**Saturated spin magnetoresistance of variable-range hopping**

Consider a model of boron-doped silicon on the insulating side of the metal–insulator transition, in which holes move by hopping between localised states. In this model a magnetic field that aligns the spins of the holes closes some of the hops. The resistivity of the model then rises to a saturation value, which is derived below.

**1. Premises and conventions**

(a) Each localised state is assumed to be one orbital with a twofold (Kramers) degeneracy, labelled by a pseudo-spin ↑ or ↓, called spin below. It can hold zero, one or two holes. Two holes in the same orbital form a singlet and repel each other with an energy U > 0. All energies are hole energies.

(b) The field enters through the Zeeman energy alone. With g* the g-factor and B₀ the magnetic flux density, the splitting is Δ = g*μ_B B₀ ≥ 0. A single hole has energy ε − Δ/2 for ↑ and ε + Δ/2 for ↓, and a doubly occupied orbital has energy 2ε + U.

(c) Hops conserve spin. Between hops the spins relax to thermal equilibrium.

(d) Two kinds of state take part. A state of type A changes between occupancy 0 and 1 near the chemical potential μ, and a state of type B changes between 1 and 2. Their densities g_A and g_B count orbitals per volume and energy, not spin states. Both densities are constant over the energies used below. Positions and energies are statistically independent.

(e) All states have the same localisation radius a, defined by a hopping probability proportional to exp(−2r/a) at distance r. The field leaves a unchanged.

(f) The dimension is d ≥ 2. Exponents are kept and prefactors are treated as independent of field. The resistivity is written ρ = ρ₀ exp(ξ_c), where ξ_c is the percolation threshold defined in section 4.

**2. Which hops need antiparallel spins**

Let a†_σ and b†_σ create a hole of spin σ on an A state and on a B state. The spin-conserving transfer from A to B is

T = Σ_σ b†_σ a_σ.

Applied to two parallel spins it gives

T a†_↑ b†_↑ |0⟩ = b†_↑ b†_↑ |0⟩ = 0,

by the Pauli principle. Applied to antiparallel spins it gives

T a†_↑ b†_↓ |0⟩ = b†_↑ b†_↓ |0⟩,

which is the doubly occupied B state. The reverse transfer gives

T† b†_↑ b†_↓ |0⟩ = a†_↑ b†_↓ |0⟩ − a†_↓ b†_↑ |0⟩,

which has no component with both spins ↑. Hence an A–B hop, in either direction, connects the doubly occupied B state to a pair of antiparallel single holes.

Hops within one type have no such restriction. Between two A states, an ↑ hole moves to an empty state. Between two B states, the ↓ hole of a doubly occupied state moves to a state that holds one ↑ hole, and leaves an ↑ hole behind.

**3. Energy cost of each kind of hop**

Measure energies from μ, so that the energy of a configuration means its energy minus μ times its number of holes. For a hop between configurations I and F of a pair, the equilibrium transition rate is the Boltzmann probability of I times the phonon-assisted hopping rate. The exponential part of the hopping rate is exp(−2r/a) when energy is released, and it has the further factor exp[−(E_F − E_I)/kT] when energy is absorbed. In both cases the product is

Γ ∝ exp(−2r/a) exp{−[max(E_I, E_F) − E_0]/kT},

where E_0 is the lowest energy of the pair. In linear response the pair acts as a resistor kT/(e²Γ), so its resistance is proportional to exp(ξ_ij) with

ξ_ij = 2r/a + E_ij/kT,  E_ij = max(E_I, E_F) − E_0.  (1)

If several hops connect the same pair, the one with the smallest E_ij sets the exponent.

It is convenient to define the energy for adding a hole to each type in the field:

x = ε − Δ/2 for type A (empty → ↑),
y = ε + U + Δ/2 for type B (↑ → doubly occupied).

An A state then has energies 0, x and x + Δ when it is empty, ↑ and ↓. A B state, measured from its ↑ configuration, has energies 0, Δ and y when it is ↑, ↓ and doubly occupied. The lowest energies are min(0, x) and min(0, y).

*A–A hops.* The hop of an ↑ hole connects configurations of energies x₁ and x₂. Using max(p, q) = (p + q + |p − q|)/2 and min(0, p) = (p − |p|)/2,

E_AA = max(x₁, x₂) − min(0, x₁) − min(0, x₂)
= (|x₁| + |x₂| + |x₁ − x₂|)/2.  (2)

The hop of a ↓ hole connects energies x₁ + Δ and x₂ + Δ, so it costs Δ more and does not lower the exponent.

*B–B hops.* The two configurations have energies y₁ and y₂. The same algebra gives (2) with y in place of x.

*A–B hops.* The antiparallel pair has energy x + Δ, whichever of the two holes is ↓. The other configuration, with A empty and B doubly occupied, has energy y. Therefore

E_AB = max(x + Δ, y) − min(0, x) − min(0, y)
= (|x| + |y| + Δ + |x − y + Δ|)/2.  (3)

At Δ = 0 this has the same form as (2). At fixed x and y it never decreases when Δ grows, because p + |p + q| is a non-decreasing function of p. The triangle inequality gives

|x| + |y| + |x − y + Δ| ≥ |−x + y + (x − y + Δ)| = Δ,

and with (3) this yields

E_AB ≥ Δ.  (4)

Every A–B hop thus costs at least the full Zeeman splitting.

The field also shifts the levels relative to μ. With constant densities, a uniform shift of the levels leaves the density of x equal to g_A and that of y equal to g_B. The field therefore changes the statistics of the network through (3) alone.

**4. Percolation threshold without a field**

Link two states if ξ_ij ≤ ξ. The threshold ξ_c is the smallest ξ at which the links form an infinite cluster. At Δ = 0 all links obey the same rule (2), so the distinction between A and B has no effect. Since the two sets of states are independent and have the same radius, together they form one random set of density g = g_A + g_B.

Scale distances by aξ/2 and energies by kTξ, writing s = 2r/(aξ) and u = x/(kTξ), with y used for B states. The condition for a link becomes

s + (|u₁| + |u₂| + |u₁ − u₂|)/2 ≤ 1,  (5)

which contains no parameter. The remaining parameter is the density of states in the scaled space,

ν = g kTξ (aξ/2)^d.

Percolation sets in at a value ν_c that depends on d alone. Setting ν = ν_c gives

ξ_c = (T₀/T)^{1/(d+1)},  T₀ = 2^d ν_c/(k g a^d).  (6)

This is Mott's law. In particular, at fixed temperature, radius and dimension,

ξ_c ∝ g^{−1/(d+1)}.  (7)

The power d + 1 can be checked by counting neighbours. For d = 3, a state at x = 0 reaches another state at energy x′ out to the distance (a/2)(ξ − |x′|/kT). The mean number of states within reach is

N(ξ) = g kT (a/2)³ · 2∫₀^ξ (4π/3)(ξ − t)³ dt = (2π/3) g kT (a/2)³ ξ⁴.  (8)

This equals (2π/3)ν, so at threshold N has the same value for every density g.

**5. Percolation threshold at saturation**

Suppose that all A–B links are absent. The A states and the B states then form two separate networks, each governed by rule (5). By (7) their thresholds are

ξ_A = ξ_c [(g_A + g_B)/g_A]^{1/(d+1)},
ξ_B = ξ_c [(g_A + g_B)/g_B]^{1/(d+1)}.

The sample conducts as soon as one of the networks percolates, so the lower threshold counts. It belongs to the larger density:

ξ_sat = ξ_c [(g_A + g_B)/max(g_A, g_B)]^{1/(d+1)}.  (9)

It remains to find when A–B links are absent. By (4), an A–B link has ξ_ij ≥ Δ/kT. If

Δ > kT ξ_sat,  (10)

no A–B link has ξ_ij ≤ ξ_sat, and (9) holds. A further increase of the field changes nothing, so the resistivity is saturated. At smaller fields some A–B links can remain. Extra links cannot raise a threshold, so ξ_sat is an upper bound at every field. Since E_AB does not decrease with Δ, the threshold rises monotonically from ξ_c to ξ_sat.

With ρ = ρ₀ exp(threshold), the result is

ln[ρ(sat)/ρ(0)] = ξ_c {[(g_A + g_B)/max(g_A, g_B)]^{1/(d+1)} − 1}.  (11)

The ratio in square brackets lies between 1 and 2. It approaches 1 when one type dominates, and the magnetoresistance then vanishes. It equals 2 for g_A = g_B, where the magnetoresistance is largest.

**6. How the A–B links disappear**

The loss of links can be followed for d = 3 by counting the A–B links with ξ_ij ≤ ξ. Put h = Δ/(kTξ), u = x/(kTξ), v = y/(kTξ) and e = E_AB/(kTξ). The number of links per volume is proportional to the integral of (1 − e)³ over the part of the (u, v) plane where e ≤ 1.

Let S(t) be the area where e ≤ t. By (4) it is zero for t < h. For t ≥ h the four quadrants give:

- u ≥ 0, v ≥ 0: the conditions u ≤ t − h and v ≤ t give the area t(t − h).
- u ≤ 0, v ≤ 0: the conditions −u ≤ t and −v ≤ t − h give the area t(t − h).
- u ≥ 0, v ≤ 0: the condition u − v ≤ t − h gives the area (t − h)²/2.
- u ≤ 0, v ≥ 0: the condition v − u ≤ t gives the area t²/2.

Hence S(t) = 2t(t − h) + (t − h)²/2 + t²/2. Integration by parts turns the count into

∫_h^1 3(1 − t)² S(t) dt = (3/10)(1 − h)³(1 + h/2 + h²/6).

Divided by its value at h = 0, this gives the fraction of A–B links that survives:

φ(h) = (1 − h)³(1 + h/2 + h²/6), 0 ≤ h ≤ 1.  (12)

It falls to one half at h = 0.238 and to zero at h = 1. At ξ = ξ_c the surviving fraction depends on the field through h = Δ/(kTξ_c).

**7. Range of validity**

The derivation used the premises of section 1. The two-type description also needs U to be large enough. Let W = kTξ_sat. States that take part in the links have |x| ≤ W or |y| ≤ W. Double occupancy of such an A state, or an empty B state, costs at least U − W. These configurations stay outside the network if U − W > W, that is, if

U > 2kTξ_sat.  (13)

The densities must be constant over the energies W plus the shift of the levels relative to μ. Conservation of the number of holes fixes the shift δμ of the chemical potential, up to terms of order kT:

g_A(Δ/2 + δμ) + g_B(−Δ/2 + δμ) = 0,
δμ = −(Δ/2)(g_A − g_B)/(g_A + g_B).

Thus |δμ| ≤ Δ/2, and each level moves relative to μ by at most Δ. Constant densities within W + Δ of the zero-field chemical potential are sufficient.

**8. Numerical illustration**

Take a three-dimensional model of boron-doped silicon just on the insulating side, at T = 0.1 K. The assumed parameters are T₀ = 1000 K, g_A/g_B = 1.5, g* = 1.2 and U = 5 meV.

Equation (6) gives the exponent without a field:

ξ_c = (T₀/T)^{1/4} = 10.0.

The density ratio is (g_A + g_B)/max(g_A, g_B) = 1.67. Equation (9) then gives

ξ_sat = 11.4.

The saturated magnetoresistance follows from (11):

ln[ρ(sat)/ρ(0)] = 1.36,  ρ(sat)/ρ(0) = 3.90.

By (10), saturation is complete at the latest when Δ = kTξ_sat = 0.0979 meV. The corresponding flux density is

B₀ = kTξ_sat/(g*μ_B) = 1.41 T.

Half of the A–B links with ξ_ij ≤ ξ_c are already gone at 0.295 T, by (12). Condition (13) requires U > 0.196 meV, which the assumed U satisfies.

For equal densities and the same ξ_c, the resistivity ratio would reach 6.63, the largest value that (11) allows at this exponent.

The plot below shows the saturated resistivity ratio from (11) against the share of the more frequent type, max(g_A, g_B)/(g_A + g_B), at three temperatures, with d = 3 and T₀ = 1000 K held fixed. At each temperature the ratio is largest for equal densities, at the left edge, and falls to 1 as one type takes over. Cooling raises the ratio wherever both types are present; the vertical line marks the density ratio g_A/g_B = 1.5 of the example.

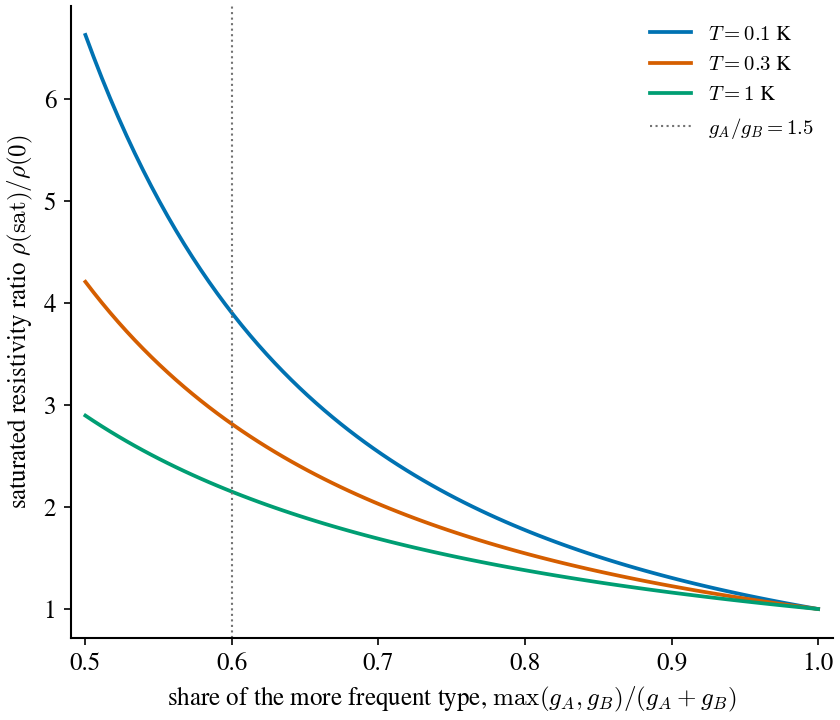

